\noindent\textbf{Student.} A particle-in-cell code computes the electric field from a finite number of macroparticles, so the field that pushes an electron carries a random error. But if the error averages to zero, so does its force. Why should it heat anything?

\medskip\noindent\textbf{Lecturer.} Because the energy is quadratic in the velocity, and an error with zero mean still has a mean square. We will find the heating rate from the variance of the error, and then the variance from the number of macroparticles.

The first premise concerns the motion. In SI units, take a nonrelativistic, collisionless electron of charge $q=-e$ and mass $m$ in uniform static fields $\mathbf E_{\mathrm{ext}}$ and $\mathbf B=B\hat{\mathbf z}$. It is advanced by the leapfrog scheme with time step $\Delta t$. The position $\mathbf r_n$ and the field error $\delta\mathbf E_n$ belong to the time $n\Delta t$, the velocity $\mathbf v_n$ belongs to the time $(n-\tfrac12)\Delta t$, and
\begin{equation}\label{eq:push}
\mathbf v_{n+1}-\mathbf v_n=\frac{q\Delta t}{m}\left[\mathbf E_{\mathrm{ext}}+\delta\mathbf E_n+\frac{\mathbf v_{n+1}+\mathbf v_n}{2}\times\mathbf B\right],
\end{equation}
with $\mathbf r_{n+1}=\mathbf r_n+\mathbf v_{n+1}\Delta t$.

The second premise concerns the errors that the electron meets along its path. With angle brackets for the average over realisations of the noise at a fixed initial position and velocity,
\begin{equation}\label{eq:noise}
\langle\delta E_{n,\alpha}\rangle=0,\qquad
\langle\delta E_{n,\alpha}\,\delta E_{k,\beta}\rangle=\sigma_\alpha^2\,\delta_{nk}\,\delta_{\alpha\beta},
\end{equation}
where $\alpha,\beta$ run over $x,y,z$. The errors have zero mean, have a constant variance $\sigma_\alpha^2$ in each component, and are uncorrelated between components and from step to step.

\medskip\noindent\textbf{Student.} The code pushes macroparticles, though, and you have written the charge and mass of one electron.

\medskip\noindent\textbf{Lecturer.} A macroparticle standing for $w$ electrons has charge $wq$ and mass $wm$. Equation~\eqref{eq:push} contains their ratio, so $w$ cancels. All our energies will be per physical electron, $K_n=\tfrac12m|\mathbf v_n|^2$.

\medskip\noindent\textbf{Student.} The applied field changes that energy too. How do you separate its work from the heating?

\medskip\noindent\textbf{Lecturer.} By linearity. Let $\bar{\mathbf v}_n$ solve Eq.~\eqref{eq:push} without the error, from the same initial velocity, and put $\mathbf u_n=\mathbf v_n-\bar{\mathbf v}_n$. The fields are uniform, so subtracting the two equations removes $\mathbf E_{\mathrm{ext}}$:
\begin{equation}\label{eq:u}
\mathbf u_{n+1}-\mathbf u_n=\frac{q\Delta t}{m}\left[\delta\mathbf E_n+\frac{\mathbf u_{n+1}+\mathbf u_n}{2}\times\mathbf B\right],\qquad \mathbf u_0=0 .
\end{equation}
Thus $\mathbf u_n$ is a linear combination of $\delta\mathbf E_0,\dots,\delta\mathbf E_{n-1}$ with nonrandom coefficients, and $\langle\mathbf u_n\rangle=0$. When we average $|\bar{\mathbf v}_n+\mathbf u_n|^2$, the mixed term vanishes and leaves
\begin{equation}\label{eq:W}
\langle K_n\rangle=\tfrac12m|\bar{\mathbf v}_n|^2+W_n,\qquad W_n=\tfrac12m\langle|\mathbf u_n|^2\rangle .
\end{equation}
The excess $W_n$ is the numerical heating, and we define its rate as $\Gamma=(W_{n+1}-W_n)/\Delta t$.

Start with the $z$ component, on which the magnetic force does not act. Squaring that component of Eq.~\eqref{eq:u}, solved for $u_{n+1,z}$, and averaging gives
\begin{equation}\label{eq:square}
\langle u_{n+1,z}^2\rangle=\langle u_{n,z}^2\rangle+\frac{2q\Delta t}{m}\langle u_{n,z}\,\delta E_{n,z}\rangle+\frac{e^2\Delta t^2}{m^2}\,\sigma_z^2 .
\end{equation}

\medskip\noindent\textbf{Student.} And now you will drop the middle term. I object: the velocity was produced by the noise, so it must be correlated with the noise.

\medskip\noindent\textbf{Lecturer.} It is correlated with the earlier errors, whereas the middle term contains the present one. Written out,
\begin{equation}\label{eq:cross}
\langle u_{n,z}\,\delta E_{n,z}\rangle=\frac{q\Delta t}{m}\sum_{k=0}^{n-1}\langle\delta E_{k,z}\,\delta E_{n,z}\rangle=0,
\end{equation}
because each term has $k\ne n$ and vanishes by Eq.~\eqref{eq:noise}. Every step therefore adds the same amount to $\langle u_z^2\rangle$. Multiplying that amount by $m/2$ and dividing by $\Delta t$, we obtain
\begin{equation}\label{eq:rate}
\Gamma_z=\frac{e^2\sigma_z^2\,\Delta t}{2m}.
\end{equation}
For $B=0$ the same argument holds for each component, and three components of equal variance give three times this rate. The velocity performs a random walk, and the excess energy grows linearly in time at a rate independent of the initial velocity. We used the first two moments of the error and nothing else, so its distribution need not be Gaussian.

\medskip\noindent\textbf{Student.} I would still like to see the work being done. Power is force times velocity, and you have just shown that the error is uncorrelated with the velocity.

\medskip\noindent\textbf{Lecturer.} With the velocity before the kick. Set $\mathbf E_{\mathrm{ext}}=0$ and multiply the $z$ component of Eq.~\eqref{eq:push} by $m(v_{n+1,z}+v_{n,z})/2$. Omitting the index $z$,
\begin{equation}\label{eq:work}
\begin{split}
\tfrac12m\,(v_{n+1}^2-v_n^2)&=q\,\delta E_n\,\frac{v_n+v_{n+1}}{2}\,\Delta t\\
&=q\,\delta E_n\,v_n\,\Delta t+\frac{e^2\,\delta E_n^2\,\Delta t^2}{2m}.
\end{split}
\end{equation}
The work involves the velocity averaged over the kick, which contains half of the kick itself. The first term in the last line averages to zero. The second cannot be negative, and its mean is $\Gamma_z\Delta t$, factor $\tfrac12$ included.

\medskip\noindent\textbf{Student.} In a magnetron the electrons gyrate. Surely the magnetic field turns each kick around before the next ones can add to it.

\medskip\noindent\textbf{Lecturer.} It turns the velocity but preserves its length. Let $\mathbf u_n$ and $\delta\mathbf E_n$ now denote the column vectors of the $x$ and $y$ components, let $I$ be the unit matrix, and define
\begin{equation}\label{eq:J}
b=\frac{qB\Delta t}{2m},\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
\end{equation}
Then $\mathbf u\times\hat{\mathbf z}=J\mathbf u$, and $|b|=\omega_c\Delta t/2$ with the cyclotron frequency $\omega_c=e|B|/m$. Equation~\eqref{eq:u} becomes
\begin{equation}\label{eq:implicit}
(I-bJ)\,\mathbf u_{n+1}=(I+bJ)\,\mathbf u_n+\frac{q\Delta t}{m}\,\delta\mathbf E_n .
\end{equation}
Since $J^2=-I$, we have $(I-bJ)(I+bJ)=(1+b^2)I$, which supplies the inverse we need:
\begin{equation}\label{eq:RG}
\mathbf u_{n+1}=R\,\mathbf u_n+\frac{q\Delta t}{m}\,G\,\delta\mathbf E_n,\qquad
G=\frac{I+bJ}{1+b^2},\qquad R=\frac{(I+bJ)^2}{1+b^2}.
\end{equation}
Expanding the square and using $J^{\mathsf T}=-J$ gives
\begin{equation}\label{eq:rot}
R=I\cos\theta+J\sin\theta,\qquad R^{\mathsf T}R=I,\qquad G^{\mathsf T}G=\frac{I}{1+b^2},
\end{equation}
where $\cos\theta=(1-b^2)/(1+b^2)$ and $\sin\theta=2b/(1+b^2)$, that is, $\theta=2\arctan b$. So $R$ is a rotation.

Now average the squared length of Eq.~\eqref{eq:RG}. The rotated vector contributes $\langle|\mathbf u_n|^2\rangle$. The mixed term pairs the present error with earlier ones and vanishes as in Eq.~\eqref{eq:cross}. The kick contributes $(e\Delta t/m)^2(\sigma_x^2+\sigma_y^2)/(1+b^2)$. Together with the $z$ component this gives
\begin{equation}\label{eq:rateB}
\Gamma=\frac{e^2\Delta t}{2m}\left[\sigma_z^2+\frac{\sigma_x^2+\sigma_y^2}{1+b^2}\right].
\end{equation}
The magnetic field reduces the perpendicular rate by the factor $1/(1+b^2)$, which tends to one as $\omega_c\Delta t\to0$. Rotating the earlier kicks cannot make them cancel the next one on average, because they were uncorrelated with it to begin with.

\medskip\noindent\textbf{Student.} Then I have a cure. For $\omega_c\Delta t\ll1$ the rate is proportional to $\Delta t$, so I shrink the step until the heating disappears.

\medskip\noindent\textbf{Lecturer.} That works if the variance stays fixed and the errors remain uncorrelated at the smaller step. To see what the second condition does, replace it for a moment. Let the error lie along $x$, with zero mean and covariance $\sigma^2\rho^{|n-k|}$ between steps $n$ and $k$, where $0\le\rho<1$. Iterating Eq.~\eqref{eq:RG} gives
\begin{equation}\label{eq:iterate}
R\,\mathbf u_n=\frac{q\Delta t}{m}\sum_{k=1}^{n}R^kG\,\delta\mathbf E_{n-k}.
\end{equation}
The matrices $R$ and $G$ commute, since both are built from $I$ and $J$. Hence $G^{\mathsf T}R^kG=R^k/(1+b^2)$, whose $xx$ element is $\cos k\theta/(1+b^2)$. The mixed term now survives:
\begin{equation}\label{eq:corrstep}
W_{n+1}-W_n=\frac{e^2\sigma^2\Delta t^2}{2m(1+b^2)}\left[1+2\sum_{k=1}^{n}\rho^k\cos k\theta\right].
\end{equation}
The sum is the real part of a geometric series with ratio $\rho\exp(i\theta)$. It converges as $n\to\infty$, and the rate tends to
\begin{equation}\label{eq:corr}
\Gamma_\infty=\frac{e^2\sigma^2\Delta t}{2m(1+b^2)}\;\frac{1-\rho^2}{1-2\rho\cos\theta+\rho^2}.
\end{equation}
For $\rho=0$ we recover Eq.~\eqref{eq:rateB}. Suppose instead that the noise has a fixed correlation time $\tau$, so that $\rho=\exp(-\Delta t/\tau)$. To leading order in $\Delta t$, the numerator of the last fraction is $2\Delta t/\tau$. Its denominator, which equals $(1-\rho)^2+2\rho(1-\cos\theta)$, is $\Delta t^2(\tau^{-2}+\omega_c^2)$. Therefore
\begin{equation}\label{eq:limit}
\lim_{\Delta t\to0}\Gamma_\infty=\frac{e^2\sigma^2\tau}{m\,(1+\omega_c^2\tau^2)}.
\end{equation}
The step has dropped out, so shrinking it does not remove this heating. Your argument about gyration does apply here, through the factor $1+\omega_c^2\tau^2$. In both cases the rate is proportional to the variance, so reducing the variance helps in both.

\medskip\noindent\textbf{Student.} So far you have simply handed me that variance. Where does the number of macroparticles come in?

\medskip\noindent\textbf{Lecturer.} Through a third premise, a model of the noise. Take a one-dimensional electrostatic slab, periodic in $x$, with $M\ge2$ cells of width $\Delta x$. The ions form a fixed uniform background of charge density $en_0$. The electrons, of mean density $n_0$, are represented by $NM$ macroparticles, so there are $N$ per cell on average. Each macroparticle is a sheet carrying $n_0\Delta x/N$ electrons per unit area. The sheets are placed independently and uniformly, and the charge of each is assigned to the cell that contains it.

Let cell $j$ lie between faces $j$ and $j+1$ and contain $c_j$ sheets. Gauss's law for the field $\mathcal E_j$ on the faces reads
\begin{equation}\label{eq:gauss}
\mathcal E_{j+1}-\mathcal E_j=-\frac{E_*}{N}\,(c_j-N),\qquad E_*=\frac{en_0\Delta x}{\varepsilon_0}.
\end{equation}
We fix the additive constant by $\sum_j\mathcal E_j=0$, which makes the potential of this field periodic. The plasma being represented is uniform and neutral and has no field of its own, so the whole of $\mathcal E_j$ is error.

Equation~\eqref{eq:gauss} is linear, so we can treat one sheet at a time, together with its share $1/(NM)$ of the ion background. In units of $E_*/N$, its field rises by $1/M$ across each of the other cells and falls by $1-1/M$ across its own. Number the faces $s=0,\dots,M-1$ in the direction of increasing $x$, starting at the right-hand face of the occupied cell. The field with these steps and zero sum is $(E_*/N)\,g_s$, where
\begin{equation}\label{eq:saw}
g_s=\frac1M\left(s-\frac{M-1}{2}\right).
\end{equation}
Seen from a given face, the sheet is equally likely to be in any cell, so $s$ is uniformly distributed. Its mean is $(M-1)/2$ and its mean square is $(M-1)(2M-1)/6$, which gives
\begin{equation}\label{eq:g2}
\langle g\rangle=0,\qquad
\langle g^2\rangle=\frac{1}{M^2}\left[\frac{(M-1)(2M-1)}{6}-\frac{(M-1)^2}{4}\right]=\frac{M^2-1}{12M^2}.
\end{equation}
The variances of independent contributions add. With $NM$ sheets, the variance on every face is
\begin{equation}\label{eq:var}
\sigma^2=NM\left(\frac{E_*}{N}\right)^2\langle g^2\rangle=\frac{E_*^2}{N}\,\frac{M^2-1}{12M}.
\end{equation}
There is the $1/N$ law: the number of sources grows as $N$, while the squared field of each falls as $1/N^2$.

\medskip\noindent\textbf{Student.} Then I can merge cells. That raises the number per cell without costing me a single extra macroparticle.

\medskip\noindent\textbf{Lecturer.} It also raises $E_*$ and lowers $M$. In terms of the length $L=M\Delta x$ and the total number $N_{\mathrm{tot}}=NM$, Eq.~\eqref{eq:var} is
\begin{equation}\label{eq:vartot}
\sigma^2=\left(\frac{en_0L}{\varepsilon_0}\right)^2\frac{1-M^{-2}}{12N_{\mathrm{tot}}}.
\end{equation}
At fixed $n_0$, $L$ and $N_{\mathrm{tot}}$ the grid enters through $1-M^{-2}$, which lies between $\tfrac34$ and $1$. Merging cells therefore removes at most a quarter of the variance. The $1/N$ law compares runs with the same density and the same grid.

\medskip\noindent\textbf{Student.} You have assumed independence between particles at one instant. Equation~\eqref{eq:noise} needs a lack of correlation between steps, and that is a different statement.

\medskip\noindent\textbf{Lecturer.} It is, and it takes a fourth premise. In this model the sheets are drawn afresh at every step, independently of all earlier draws. The electron we follow is a test particle: it reads the field on the nearest face and adds nothing to the charge.

Its position at step $n$ is then determined by the earlier draws. Whichever face it reads, the new draw gives an error with mean zero and variance $\sigma^2$. The product of that error with any earlier one averages to zero, as we see by averaging over the new draw first. Thus Eq.~\eqref{eq:noise} holds with $\sigma_x=\sigma$ and $\sigma_y=\sigma_z=0$.

Insert Eq.~\eqref{eq:var} into Eq.~\eqref{eq:rateB} and introduce the plasma frequency by $\omega_p^2=n_0e^2/(\varepsilon_0m)$, so that $eE_*=m\omega_p^2\Delta x$. The result is
\begin{equation}\label{eq:final}
\Gamma=\frac{e^2\sigma^2\Delta t}{2m(1+b^2)}
=\frac{m\,\omega_p^4\,\Delta x^2\,\Delta t}{24\,(1+b^2)}\;\frac{M^2-1}{M}\;\frac1N .
\end{equation}
At fixed density, grid, time step and magnetic field, the heating rate is inversely proportional to the number of macroparticles per cell.

To judge its size, choose a reference electron temperature $T_e$. Define the heating time $t_H$ as the time in which the excess energy reaches $\tfrac32k_BT_e$. With the Debye length given by $\lambda_D^2=k_BT_e/(m\omega_p^2)$,
\begin{equation}\label{eq:tH}
t_H=\frac{3k_BT_e}{2\Gamma}
=\frac{36\,N\,(1+b^2)}{\omega_p^2\,\Delta t}\;\frac{M}{M^2-1}\left(\frac{\lambda_D}{\Delta x}\right)^2 .
\end{equation}
Equation~\eqref{eq:rateB} rests on the first two premises: nonrelativistic, collisionless leapfrog motion in uniform static fields, and zero-mean, uncorrelated errors. Equations~\eqref{eq:final} and~\eqref{eq:tH} hold for a test electron in the periodic slab with independent, freshly drawn sheets.

\medskip\noindent\textbf{Student.} Then put in numbers for my magnetron with its aluminium target. I doubt that such small kicks add up to much during a run.

\medskip\noindent\textbf{Lecturer.} Let the slab model the plasma in front of the target, with $x$ normal to the aluminium surface and $\mathbf B$ parallel to it. The target fixes these directions, and no property of the metal enters Eq.~\eqref{eq:final}. Assume the round model values $n_0=10^{16}\,\mathrm{m^{-3}}$, $k_BT_e=4\,\mathrm{eV}$ and $B=0.03\,\mathrm{T}$. For the simulation take $M=32$ cells of width $\Delta x=0.1\,\mathrm{mm}$, a step $\Delta t=20\,\mathrm{ps}$ and $N=100$. The numbers that follow are those of this model.

These values give $\omega_p\Delta t=0.113$, $\Delta x/\lambda_D=0.673$ and $\omega_c\Delta t=0.106$, so the magnetic factor is $1/(1+b^2)=0.9972$. The field scale is $E_*=18.1\,\mathrm{V/mm}$, and Eq.~\eqref{eq:var} gives a root-mean-square error $\sigma=2.95\,\mathrm{V/mm}$. By Eq.~\eqref{eq:final}, each step adds on average $0.306\,\mathrm{meV}$ per electron, a rate of
\begin{equation}\label{eq:number}
\Gamma=15.3\,\mathrm{meV/ns}.
\end{equation}
The excess reaches the thermal energy $\tfrac32k_BT_e=6\,\mathrm{eV}$ after $t_H=392\,\mathrm{ns}$. In a run of length $t_{\mathrm{run}}=1000\,\mathrm{ns}$ it grows to $15.3\,\mathrm{eV}$, more than twice the thermal energy.

\medskip\noindent\textbf{Student.} And if I want the excess at the end of that run held to $10$ per cent of the thermal energy?

\medskip\noindent\textbf{Lecturer.} Call that fraction $f$. Since $\Gamma$ scales as $1/N$, the new number per cell $N'$ must satisfy $(N/N')\,\Gamma t_{\mathrm{run}}\le\tfrac32fk_BT_e$, or
\begin{equation}\label{eq:need}
N'\ge N\,\frac{t_{\mathrm{run}}}{f\,t_H}\approx 2550.
\end{equation}
On the same grid and with the same step, the model needs $25.5$ times as many macroparticles as you started with.

Could a shorter step do the job instead? The plot shows the long-time heating rate against $\Delta t$ at fixed $\sigma=2.95\,\mathrm{V/mm}$ and $B=0.03\,\mathrm{T}$, from Eq.~\eqref{eq:final} for freshly drawn sheets and from Eq.~\eqref{eq:corr} for errors with assumed correlation times $\tau=5\,\mathrm{ps}$ and $50\,\mathrm{ps}$. With uncorrelated errors the rate keeps falling in proportion to the step, but with correlated errors it levels off at the value of Eq.~\eqref{eq:limit} once $\Delta t$ drops below $\tau$.

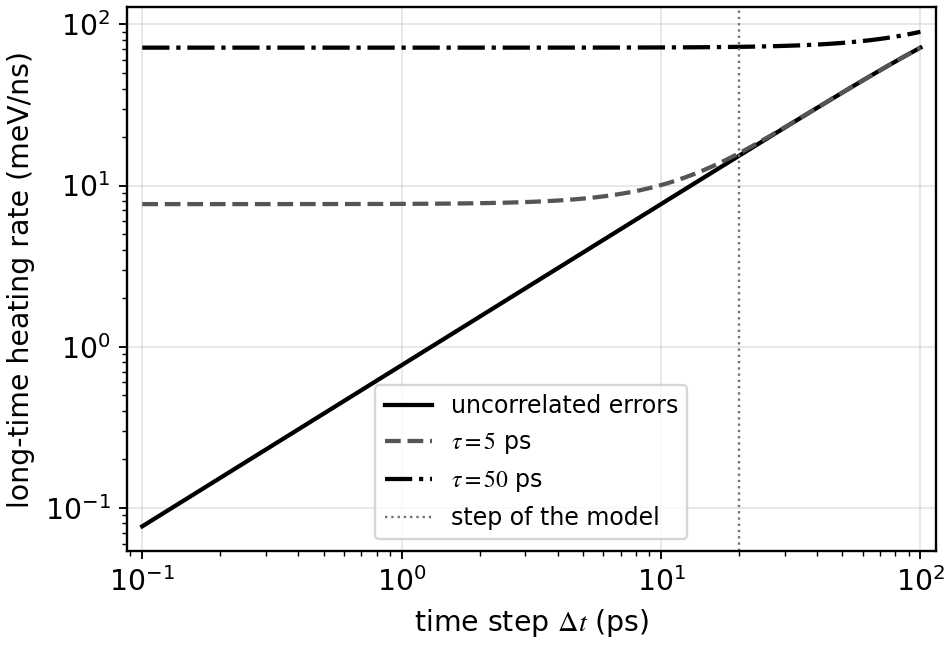

